# Logarithmic discharge of an isolated gate after plasma extinction

A plasma has charged the gate of a transistor and is switched off at time $t=0$. The charge left on the gate keeps the oxide under a field $E(t)$, which starts at $E_0$. The following premises hold in all the problems.

- Gate and substrate are ideal conductors that form a parallel-plate capacitor of area $S$. The oxide has thickness $d$ and absolute permittivity $\varepsilon$.
- Trapped charge, work-function differences and band bending are set to zero. The oxide field is then uniform, and the gate voltage is $V=Ed$.
- The wiring adds a constant, leak-free capacitance $C_x$ between the gate and conductors held at the substrate potential.
- For $t>0$ the plasma supplies no current, and tunnelling through the gate oxide is the single discharge path. The current follows the instantaneous field, and the properties of the oxide stay constant.
- The field $E$, voltage $V$, gate charge $Q$ and current density $J$ are magnitudes. Electrons leave the negative electrode, called the emitter, so either gate polarity is covered by using the barrier height of that electrode.

The formulas are in SI units. The elementary charge is $q$, and $\hbar$ is the reduced Planck constant.

## Problem 1. The current through the oxide

Treat the emitter as a free-electron gas at zero temperature, with the same effective mass $m$ in the emitter and in the oxide. The barrier rises to a height $\Phi$ above the Fermi level and falls linearly inside the oxide, with no image-force lowering and no reverse current. Take the WKB transmission probability with unit prefactor, and expand its exponent to first order about the Fermi level. Show that the current density has the Fowler–Nordheim form

$$J(E)=AE^2e^{-B/E}, \tag{1}$$

and find $A$ and $B$.

### Solution

Consider an electron whose energy of motion normal to the interface lies a depth $w$ below the Fermi level. At a distance $x$ into the oxide, the barrier exceeds this energy by $\Phi+w-qEx$. The excess vanishes at $x_t=(\Phi+w)/(qE)$. The transmission probability is $e^{-\Gamma}$, with

$$\Gamma(w)=\frac{2}{\hbar}\int_0^{x_t}\sqrt{2m(\Phi+w-qEx)}\,dx=\frac{4\sqrt{2m}\,(\Phi+w)^{3/2}}{3\hbar qE}.$$

To first order in $w$,

$$\Gamma=\frac{B}{E}+\frac{w}{w_0},\qquad B=\frac{4\sqrt{2m\Phi^3}}{3\hbar q},\qquad w_0=\frac{\hbar qE}{2\sqrt{2m\Phi}}. \tag{2}$$

Next count the electrons that strike the barrier. With spin included, there are $2/(2\pi)^3$ states per unit volume and per unit volume of wave-vector space. The normal velocity times the interval of normal wave number equals $dw/\hbar$. At depth $w$ the occupied transverse wave vectors fill a disc of area $2\pi mw/\hbar^2$. The product of these three factors is the incident flux, $mw\,dw/(2\pi^2\hbar^3)$.

Multiply by the charge and by the transmission probability, and extend the integral of the linearised form to infinite depth:

$$J=\frac{qm}{2\pi^2\hbar^3}\,e^{-B/E}\int_0^\infty w\,e^{-w/w_0}\,dw=\frac{qm\,w_0^2}{2\pi^2\hbar^3}\,e^{-B/E}.$$

Inserting $w_0$ gives equation (1), with

$$A=\frac{q^3}{16\pi^2\hbar\Phi}. \tag{3}$$

The derivation used a triangular barrier, so the turning point at the Fermi level must lie inside the oxide. This requires

$$E>E_{\min}=\frac{\Phi}{qd}. \tag{4}$$

## Problem 2. Charge balance on the gate

Let $k$ be the total capacitance of the gate node divided by the gate-oxide capacitance. Find the differential equation for $E(t)$.

### Solution

The oxide capacitance is $C_{ox}=\varepsilon S/d$, and

$$k=\frac{C_{ox}+C_x}{C_{ox}}\ge 1.$$

Both capacitances are at the voltage $Ed$, so the node holds the charge

$$Q=kC_{ox}Ed=k\varepsilon SE.$$

This charge leaves through the oxide area $S$, which means $dQ/dt=-SJ$. Dividing by $S$ and using equation (1) gives

$$k\varepsilon\,\frac{dE}{dt}=-AE^2e^{-B/E}. \tag{5}$$

Area and thickness have dropped out, apart from their part in $k$. The thickness still sets the conversion from voltage to field and the limit (4). The wiring stores charge but adds no discharge path, so it slows the fall of the field by the factor $k$.

## Problem 3. The discharge law

Solve equation (5) with $E(0)=E_0$. Find also the time needed to reach a given field, and the time span over which condition (4) holds.

### Solution

Introduce $u=B/E$. Its derivative is $du/dt=-(B/E^2)\,dE/dt$, and the factor $1/E^2$ cancels the $E^2$ in the current:

$$\frac{du}{dt}=\frac{AB}{k\varepsilon}\,e^{-u}.$$

Multiplication by $e^u$ turns the left side into the derivative of $e^u$:

$$\frac{d}{dt}e^{u}=\frac{1}{\tau},\qquad \tau=\frac{k\varepsilon}{AB}. \tag{6}$$

The product $AB$ has the unit of a conductivity, so $\tau$ is a time. The quantity $e^{B/E}$ therefore grows at a constant rate, $e^{B/E}=e^{B/E_0}+t/\tau$. Taking the logarithm gives the discharge law:

$$\boxed{E(t)=\frac{B}{\ln\!\left[e^{B/E_0}+\dfrac{ABt}{k\varepsilon}\right]}} \tag{7}$$

It returns $E_0$ at $t=0$ and decreases monotonically. Solved for the time, it reads

$$t(E)=\tau\left(e^{B/E}-e^{B/E_0}\right). \tag{8}$$

Condition (4) holds for $E_0>E_{\min}$ and $t<t_{\max}$, where $t_{\max}=t(E_{\min})$. All later results refer to this interval.

## Problem 4. How the initial field is forgotten

Show that a change of $E_0$ shifts the discharge curve along the time axis. Find the late-time curve, and bound the difference between it and equation (7).

### Solution

Define the time

$$t_0=\tau e^{B/E_0}=\frac{k\varepsilon E_0^2}{BJ_0}, \tag{9}$$

where $J_0=J(E_0)$ is the initial current density. The second form follows from equations (1) and (6). The discharge law becomes

$$E(t)=\frac{B}{\ln[(t+t_0)/\tau]}. \tag{10}$$

The initial field now appears through $t_0$ alone, and $t_0$ is added to $t$. Gates with the same $A$, $B$ and $\tau$ thus follow one curve and enter it at different points. A higher initial field gives a smaller $t_0$.

For $t\ll t_0$ the argument of the logarithm has hardly changed, and the field stays on a plateau near $E_0$. For $t\gg t_0$ it approaches the late-time curve

$$E_L(t)=\frac{B}{\ln(t/\tau)},\qquad t>\tau, \tag{11}$$

which does not contain $E_0$. Since $t_0>0$, we have $E<E_L$, so $E_L$ is an upper bound on the field for every initial value. The relative gap is

$$\delta=\frac{E_L-E}{E_L}=\frac{\ln(1+t_0/t)}{\ln[(t+t_0)/\tau]}<\frac{t_0/t}{\ln(t/\tau)}. \tag{12}$$

The inequality uses $\ln(1+y)<y$ for $y>0$ in the numerator and drops $t_0$ in the denominator. Two gates that started at different fields both lie below $E_L$. Their fields therefore differ by less than $E_L\delta$, with $\delta$ evaluated for the lower starting field.

The plateau $E_0$ and the curve $E_L$ cross at $t=t_0$. Take $E_0$ as an estimate before that time and $E_L$ after it. The relative gap grows on the plateau, because $E$ falls. It shrinks after the crossing, because the numerator in equation (12) falls while the denominator rises. The largest gap of this two-piece estimate is therefore at $t=t_0$:

$$\delta_{\max}=\frac{\ln 2}{B/E_0+\ln 2}. \tag{13}$$

The condition $t>t_0$ is equivalent to $E_0>E_L(t)$. At a given time, gates that started above $E_L(t)$ have left their plateau, and gates that started below it are still on theirs.

On the late-time curve, each factor of ten in time adds the fixed amount $(\ln 10)/B$ to $1/E_L$. A plot of $1/E_L$ against $\ln t$ is a straight line of slope $1/B$.

## Problem 5. Current, injected charge and wiring

Find the current density as a function of time and the charge per unit area that has crossed the oxide. Which of them becomes independent of $E_0$? How do the field and the charge depend on $k$?

### Solution

Differentiate equation (10) and use $J=-k\varepsilon\,dE/dt$:

$$J(t)=\frac{k\varepsilon B}{(t+t_0)\ln^2[(t+t_0)/\tau]}=\frac{k\varepsilon E^2}{B\,(t+t_0)}. \tag{14}$$

For $t\gg t_0$ the current falls as $1/[t\ln^2(t/\tau)]$ and, like the field, loses its dependence on $E_0$.

The injected charge per unit area is the time integral of the same relation:

$$Q_{inj}(t)=\int_0^t J\,dt'=k\varepsilon\,[E_0-E(t)]. \tag{15}$$

This quantity keeps the initial field. Take two gates whose starting fields differ by $\Delta E_0$. Once their fields have merged within the bound (12), their injected charges differ by $k\varepsilon\,\Delta E_0$, up to a remainder smaller than $k\varepsilon E_L\delta$.

In equation (7), $k$ and $t$ occur in the combination $t/k$. At fixed $E_0$, with a subscript for the value of $k$,

$$E_k(t)=E_1(t/k),\qquad Q_{inj,k}(t)=k\,Q_{inj,1}(t/k).$$

Wiring stretches the time axis by $k$ and multiplies by $k$ the charge that passes for a given drop in field. Its effect on the late-time field is logarithmic. With $\tau_1=\varepsilon/(AB)$,

$$\frac{E_{L,k}(t)}{E_{L,1}(t)}-1=\frac{\ln k}{\ln(t/\tau_1)-\ln k}. \tag{16}$$

## Problem 6. Damage accumulated during the discharge

Assume an ageing model in which an oxide held at constant field fails after the time

$$t_{BD}(E)=t_*\,e^{gB/E},$$

with positive constants $t_*$ and $g$. Assume also that damage adds linearly, $D(t)=\int_0^t dt'/t_{BD}(E(t'))$, with failure at $D=1$. For $D<1$, find the duration $t_{eq}$ of a constant stress at $E_0$ that does the same damage as the discharge.

### Solution

Equation (10) gives $e^{B/E}=(t+t_0)/\tau$, so the damage rate is a power law in time:

$$\frac{dD}{dt}=\frac{1}{t_*}\left(\frac{\tau}{t+t_0}\right)^{g}.$$

For $t\gg t_0$ this rate is independent of $E_0$. To obtain the accumulated damage, write $D=t_{eq}/t_{BD}(E_0)$ and note that $t_{BD}(E_0)=t_*(t_0/\tau)^g$. Then, for $g\ne1$,

$$t_{eq}=\int_0^t\frac{dt'}{(1+t'/t_0)^{g}}=\frac{t_0}{g-1}\left[1-\left(1+\frac{t}{t_0}\right)^{1-g}\right]. \tag{17}$$

For $g=1$ the integral is $t_0\ln(1+t/t_0)$.

For $g>1$ the bracket stays below one. The whole discharge then does less damage than a constant stress at $E_0$ lasting $t_0/(g-1)$:

$$D<D_{\max}=\frac{\tau}{(g-1)\,t_*}\,e^{-(g-1)B/E_0}. \tag{18}$$

The bracket in equation (17) equals $D/D_{\max}$, and it reaches nine tenths at

$$t_9=t_0\left(10^{1/(g-1)}-1\right). \tag{19}$$

The bound $D_{\max}$ is proportional to $k$ through $\tau$ and rises with $E_0$. The late-time field, current and damage rate forget the initial field, while the injected charge and, for $g>1$, the accumulated damage retain it.

## Problem 7. The field in a 10 nm gate oxide

A gate has a silicon dioxide layer 10 nm thick. Its interconnect capacitance is neglected, so $k$ = 1. Represent the oxide by a model with an assumed relative permittivity of 3.9, an assumed barrier height of 3.0 eV and an assumed effective mass of 0.5 times the free-electron mass. All numerical results belong to this model.

The plasma leaves the gate at 8, 10 or 12 V.

1. Find $A$, $B$, $\tau$ and the range of validity.
2. Follow the three discharges up to 3600 s, and find how closely they merge.
3. How long does the gate that starts at 10 V take to lose half its voltage?
4. What happens to a gate that starts at 5 V?

### Solution

**Part 1.** Equations (2), (3) and (6) give

- $A$ = 5.14 × 10⁻⁷ A/V²,
- $B$ = 251 MV/cm,
- $\tau$ = 2.68 × 10⁻¹⁵ s.

The barrier is triangular above $E_{\min}$ = 3 MV/cm. By equation (8), the lowest of the three starting voltages reaches this limit at $t_{\max}$ = 5.77 × 10²¹ s, later than any time considered here.

**Part 2.** The starting values follow from $E_0=V_0/d$, where $V_0$ is the initial gate voltage, and from equations (1) and (9).

| $V_0$ (V) | $E_0$ (MV/cm) | $J_0$ (A/cm²) | $t_0$ (s) |
|---|---|---|---|
| 8 | 8 | 7.80 × 10⁻⁷ | 0.113 |
| 10 | 10 | 6.47 × 10⁻⁴ | 2.13 × 10⁻⁴ |
| 12 | 12 | 0.0611 | 3.24 × 10⁻⁶ |

Equations (10) and (11) give the fields, in MV/cm:

| $t$ (s) | From 8 V | From 10 V | From 12 V | $E_L$ |
|---|---|---|---|---|
| 1 × 10⁻⁶ | 8.00 | 10.00 | 11.85 | 12.72 |
| 0.001 | 8.00 | 9.35 | 9.42 | 9.42 |
| 1 | 7.46 | 7.48 | 7.48 | 7.48 |
| 60 | 6.67 | 6.67 | 6.67 | 6.67 |
| 3600 | 6.01 | 6.01 | 6.01 | 6.01 |

In the first row $t<t_0$ for all three gates, so they are on their plateaus. In the second row the two higher ones have passed their $t_0$. In the third row all three have done so, and equation (12) puts them within 0.32 % of $E_L$. At 3600 s the largest relative gap is 7.5 × 10⁻⁷.

For the middle gate, equation (13) shows that the two-piece estimate has a gap of at most 2.7 % over the whole discharge.

Compared with the late-time curve $E_L$, the fields of the gates that start at 8, 10 and 12 V lie lower at all times, but they close in on it one after another, as the plot shows on a logarithmic time axis for $d$ = 10 nm and $k$ = 1. Each field stays on its plateau until about its own $t_0$, marked by a vertical line, and then bends onto the common curve. The higher the starting voltage, the earlier the bend, and for $t$ well beyond 0.113 s the three discharges can no longer be told apart.

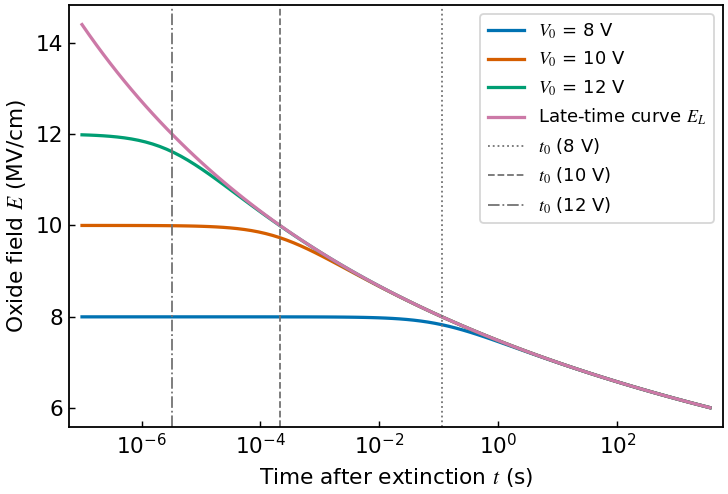

**Part 3.** Putting $E=E_0/2$ in equation (8) gives

$$t_{1/2}=t_0\left(\frac{t_0}{\tau}-1\right).$$

The result is 1.69 × 10⁷ s, or 196 days, although this gate leaves its plateau after 2.13 × 10⁻⁴ s.

**Part 4.** A start at 5 V corresponds to 5 MV/cm. This is above $E_{\min}$ but below $E_L$ at 3600 s. The gate has $t_0$ = 1.69 × 10⁷ s and is still on its plateau at the end of the interval, having lost a fraction 4.2 × 10⁻⁶ of its field. It has not forgotten its initial state, because it does not meet the condition $t\gg t_0$.

## Problem 8. The stress on the same oxide

Take the three gates of Problem 7 at 3600 s after extinction. Find how much the field would change if wiring raised $k$ to 1.1. Then, for $k$ = 1, compare the injected charges and the damage, using the ageing model of Problem 6 with an assumed exponent $g$ = 1.5.

### Solution

By equation (16), the added wiring raises the late-time field by 0.23 %. This is the error made in the late-time field by neglecting an interconnect capacitance of that size.

For $k$ = 1, equations (15), (17) and (19) give the following values. The damage is stated relative to that of the first gate, so $t_*$ cancels.

| $V_0$ (V) | $Q_{inj}$ (C/cm²) | $t_{eq}$ (s) | $t_9$ (s) | Relative damage |
|---|---|---|---|---|
| 8 | 6.86 × 10⁻⁷ | 0.225 | 11.2 | 1 |
| 10 | 1.38 × 10⁻⁶ | 4.25 × 10⁻⁴ | 0.0211 | 23.2 |
| 12 | 2.07 × 10⁻⁶ | 6.49 × 10⁻⁶ | 3.21 × 10⁻⁴ | 188 |

A higher starting field has a shorter equivalent time, but that time is spent at a shorter lifetime $t_{BD}(E_0)$, and the damage is larger. Each gate passes $t_9$ well before 3600 s, so in this model a longer wait adds less than a tenth of $D_{\max}$.

At 3600 s after extinction, all three gates on the 10 nm model oxide stand at 6.01 V, a field of 6.01 MV/cm. The gate that started at 12 V has nevertheless passed 3.01 times the charge, and taken 188 times the damage, of the gate that started at 8 V. For $t\gg t_0$ the remaining voltage is set by the elapsed time, $V\approx Bd/\ln(ABt/\varepsilon)$, while the injected charge and the accumulated damage depend on the field at the moment of extinction.